ELECTRODE LOADING OF A COMPOSITE BULK ACOUSTIC RESONATOR: SOLUTION KEY

PROBLEM

A piezoelectric film f of thickness Lf carries one elastic electrode layer e of thickness Le. Both outer faces are free, and the electrical terminals are open.

(a) Reduce the film to an elastic layer with a stiffened modulus. [4 marks]
(b) Derive the equation for the resonance frequencies. [6 marks]
(c) Locate the fundamental and show that it produces a terminal voltage. [5 marks]
(d) Find the fractional shift of the fundamental to first order in Le. [4 marks]
(e) Continue the expansion to third order and find where the stiffness of the electrode enters. [5 marks]
(f) Evaluate the shift for a model zinc oxide film with a gold electrode. [6 marks]

PREMISES AND CONVENTIONS

1. The z axis is normal to the layers. The film occupies 0 < z < Lf and the electrode layer Lf < z < Lf + Le.
2. All fields depend on z and time t alone. The displacement is along z and equals u(z) cos ωt, with angular frequency ω > 0.
3. The equations are linear, without loss. Terms quadratic in the fields are dropped.
4. The film is an insulator with a polar sixfold axis along z. The electrode layer is a perfect conductor, bonded to the film. The second electrode, at z = 0, is a perfect conductor without thickness or mass.
5. No external electric field is applied, and no oscillating charge flows to or from either electrode.

The densities are ρf and ρe. Stress T is positive in tension, and a prime denotes d/dz. "Open-circuit resonance" means a free vibration under premise 5.

(a) THE STIFFENED FILM

With strain S = u′ as the only strain component, the constitutive relations of the film along z are

T = cE S − e₃₃ E,
D = e₃₃ S + εS E.

Here cE is the elastic modulus at constant field, e₃₃ the piezoelectric stress coefficient, εS the permittivity at constant strain, E the electric field and D the electric displacement.

The film contains no free charge, so Gauss's law gives D′ = 0, and D is uniform in the film. Each electrode has zero oscillating charge, so the stack as a whole has none, and with no applied field the oscillating field outside the stack vanishes. Gauss's law across the electrode layer then says that D has the same value on its two sides. That value is zero outside, hence

D = 0 in the film.

The second constitutive relation now gives E = −e₃₃ S/εS. Substitution in the first gives

T = cf u′, with cf = cE + e₃₃²/εS. (1)

The film therefore vibrates as an elastic layer with the stiffened modulus cf. In the electrode layer the field is zero and T = ce u′, where ce is its modulus for longitudinal strain along z.

(b) THE RESONANCE EQUATION

Newton's second law for a slice of either layer is T′ = −ρω²u. With T = c u′ it becomes

c u″ = −ρω²u. (2)

Define for each layer j = f, e

vj = √(cj/ρj), Zj = ρj vj = √(ρj cj), θj = ωLj/vj.

These are the sound velocity, the acoustic impedance per unit area and the phase across the layer. They satisfy cj/vj = Zj.

The general solution of (2) is a sum of a sine and a cosine of ωz/v. At the free face z = 0 the stress vanishes, so u′(0) = 0 and the sine drops out:

u = A cos(ωz/vf), T = −ωZf A sin(ωz/vf), 0 < z < Lf.

At the free face z = Lf + Le the same argument, with distance measured from that face, gives

u = B cos[ω(Lf + Le − z)/ve],
T = +ωZe B sin[ω(Lf + Le − z)/ve], Lf < z < Lf + Le.

The sign of the second stress is positive because the argument of the cosine decreases with z.

The bond makes u continuous at z = Lf. The stress is continuous there too, since an interface without mass cannot carry a net force. The two conditions are

A cos θf − B cos θe = 0, (3)
A Zf sin θf + B Ze sin θe = 0, (4)

where (4) has been divided by −ω. A solution other than A = B = 0 exists if and only if the determinant vanishes:

Zf sin θf cos θe + Ze cos θf sin θe = 0. (5)

Suppose first that neither cosine is zero. Division of (5) by cos θf cos θe gives

Zf tan(ωLf/vf) + Ze tan(ωLe/ve) = 0. (6)

Suppose next that exactly one cosine is zero. One term of (5) then vanishes and the other does not, so there is no resonance. Suppose last that both cosines are zero. Then (5) holds although the tangents in (6) are undefined. The interface is a node of displacement in that case, and (4) fixes B/A. The complete set of resonances is thus the set of roots of (6) together with any such coincidences, and (5) contains both.

(c) THE FUNDAMENTAL AND ITS VOLTAGE

Introduce the dimensionless quantities

x = θf = ωLf/vf,
r = Ze/Zf,
τ = (Le/ve)/(Lf/vf).

Then θe = τx, and (6) reads

F(x, τ) = tan x + r tan(τx) = 0. (7)

Let τ < 1/2, which means that the transit time of the electrode layer is less than half that of the film. For 0 < x ≤ π the phase τx lies between 0 and π/2, so cos θe > 0. The coincidence of two zero cosines does not occur in this interval, and three cases remain.

For 0 < x < π/2 both terms of F are positive, and there is no root.

At x = π/2 exactly one cosine is zero, and there is no resonance.

For π/2 < x ≤ π the derivative

∂F/∂x = 1/cos²x + rτ/cos²(τx)

is positive, so F increases strictly. It starts from −∞ just above π/2 and reaches r tan(πτ) > 0 at x = π. It therefore has exactly one zero, and this zero lies below π.

This zero, x₁, is the fundamental:

π/2 < x₁ < π. (8)

Without the electrode layer the condition is sin x = 0, and the lowest positive root is x = π. The unloaded fundamental frequency is therefore

f₀ = vf/(2Lf). (9)

The loaded one is f₁ = f₀ x₁/π. By (8) the electrode layer lowers the fundamental for every τ with 0 < τ < 1/2, whatever the impedance ratio r.

The voltage amplitude across the film follows from E = −e₃₃u′/εS:

V = −∫E dz = (e₃₃/εS)[u(Lf) − u(0)] = (e₃₃/εS) A (cos x₁ − 1),

with the integral taken from 0 to Lf. By (8) cos x₁ is negative, so the bracket is less than −1. For e₃₃ ≠ 0 the fundamental produces a nonzero voltage at the open terminals.

(d) THE SHIFT TO FIRST ORDER

Hold the materials and Lf fixed and let Le tend to zero. Then r is fixed and τ tends to zero in proportion to Le. At τ = 0 the point x = π satisfies (7). The derivatives there are

∂F/∂x = 1/cos²π = 1,
∂F/∂τ = r x/cos²(0) = πr.

F is analytic near this point and ∂F/∂x is not zero. The implicit function theorem therefore gives one analytic branch x(τ) through x = π, with slope

dx/dτ = −(∂F/∂τ)/(∂F/∂x) = −πr.

The slope is negative, so for small positive τ the branch lies just below π. By (c) there is a single root between π/2 and π, and the branch is the fundamental. Hence

x₁/π = 1 − rτ + O(τ²).

The product rτ is a ratio of masses per unit area:

rτ = [ρe ve/(ρf vf)] · [Le vf/(Lf ve)] = ρe Le/(ρf Lf) ≡ m. (10)

Since f₁/f₀ = x₁/π, the fractional shift of the fundamental is

(f₁ − f₀)/f₀ = −ρe Le/(ρf Lf) + O(Le²). (11)

Both velocities have cancelled. To first order the electrode layer acts through its mass alone.

The same calculation applies to the overtone that starts at x = nπ, with n a fixed positive integer. There ∂F/∂x = 1 and ∂F/∂τ = nπr, so x = nπ(1 − rτ) to first order. The fractional shift of each such overtone is again −m to first order.

(e) HIGHER ORDERS AND THE STIFFNESS OF THE ELECTRODE

Write the analytic branch as x = π + δ with

δ = aτ + bτ² + gτ³ + O(τ⁴).

Because the tangent has period π, tan x = tan δ = δ + δ³/3 + O(δ⁵). Therefore

tan x = aτ + bτ² + (g + a³/3)τ³ + O(τ⁴),
r tan(τx) = rπτ + raτ² + (rb + rπ³/3)τ³ + O(τ⁴).

The sum must vanish at each order.

Order τ: a = −πr.
Order τ²: b = −ra = πr².
Order τ³: g = −a³/3 − rb − rπ³/3 = π³r³/3 − πr³ − π³r/3.

Division by π gives

f₁/f₀ = 1 − rτ + r²τ² − r³τ³ + (π²/3) r(r² − 1)τ³ + O(τ⁴).

With rτ = m this becomes

f₁/f₀ = 1 − m + m² − m³ + (π²/3) m³ (1 − Zf²/Ze²) + O(Le⁴). (12)

The modulus ce appears in (12) through Ze² = ρe ce. It is absent from the terms in m and m², so the stiffness of the electrode layer first enters at third order in its thickness. At fixed m and ρe, a larger ce makes the third-order term larger and so raises the frequency at that order.

Equal impedances give a check. For r = 1, equation (5) reduces to sin(x + τx) = 0, whose lowest positive root is x₁ = π/(1 + τ). Its series is π(1 − τ + τ² − τ³ + …). Equation (12) gives the same terms, since m = τ and the bracket vanishes when Ze = Zf.

(f) NUMERICAL ILLUSTRATION

Data. The model zinc oxide film has a thickness of 1000 nm, an assumed stiffened modulus cf = 230 GPa and an assumed density ρf = 5700 kg/m³. The gold electrode has a thickness of 20 nm and an assumed density ρe = 19000 kg/m³. It is taken as a single crystal with a cube axis along z. For a strain along a cube axis the longitudinal stress is C11 times the strain, so ce = C11 = 192.44 GPa (compiled room-temperature value, Blaschke). The results below belong to this model, because they rest on the assumed parameters.

Step 1: velocities and impedances.
vf = √(cf/ρf) = 6350 m/s
ve = √(ce/ρe) = 3180 m/s
r = Ze/Zf = √(ρe ce/(ρf cf)) = 1.67

Step 2: transit-time and mass ratios.
τ = Le vf/(Lf ve) = 0.0399
m = ρe Le/(ρf Lf) = 0.0667

Since τ < 1/2, the fundamental is the single root of (7) between π/2 and π.

Step 3: unloaded fundamental, from (9).
f₀ = vf/(2Lf) = 3.176 GHz

Step 4: first-order result, from (11).
The fundamental falls by 6.67 % of f₀, to f₀(1 − m) = 2.964 GHz.

Step 5: root of the full equation.
Numerical solution of (5) gives x₁ = 2.9467. Then
f₁ = f₀ x₁/π = 2.979 GHz,
which is a fall of 197 MHz, or 6.20 % of f₀.

Step 6: comparison with the expansion.
The first-order formula overstates the fall in this example. With the term m² included, the predicted fall is 6.22 % of f₀. The full third-order expression (12) predicts 6.19 %.

The electrode thickness Le is varied in the plot, which shows the fractional fall of the fundamental from (5), (11) and (12) for a film thickness fixed at 1000 nm and the material data above. The first-order line lies above the full result, and the gap widens as the gold layer thickens. The third-order curve follows the full result closely for thin layers but falls visibly below it for thick ones.

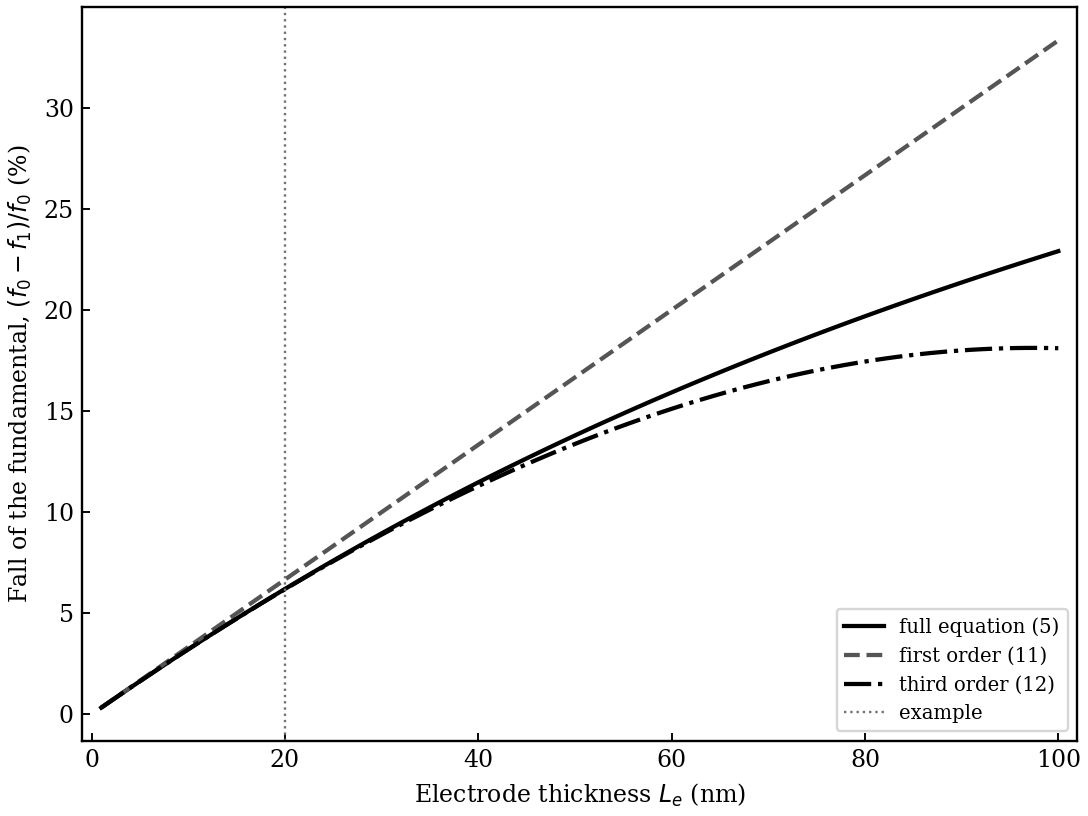

Step 7: check by energy.
Multiply (2) by u and integrate over both layers by parts. The boundary terms vanish at the free faces, where T = 0, and cancel at the interface, where u and T are continuous. This leaves

ω² = ∫c u′² dz / ∫ρ u² dz.

By (3), the amplitude ratio is B/A = cos x₁/cos(τx₁) = −0.988. Numerical integration of the two mode shapes with this ratio gives ω/2π = 2.979 GHz, in agreement with step 5.

Answer: the gold layer lowers the open-circuit fundamental of the model resonator from 3.176 GHz to 2.979 GHz.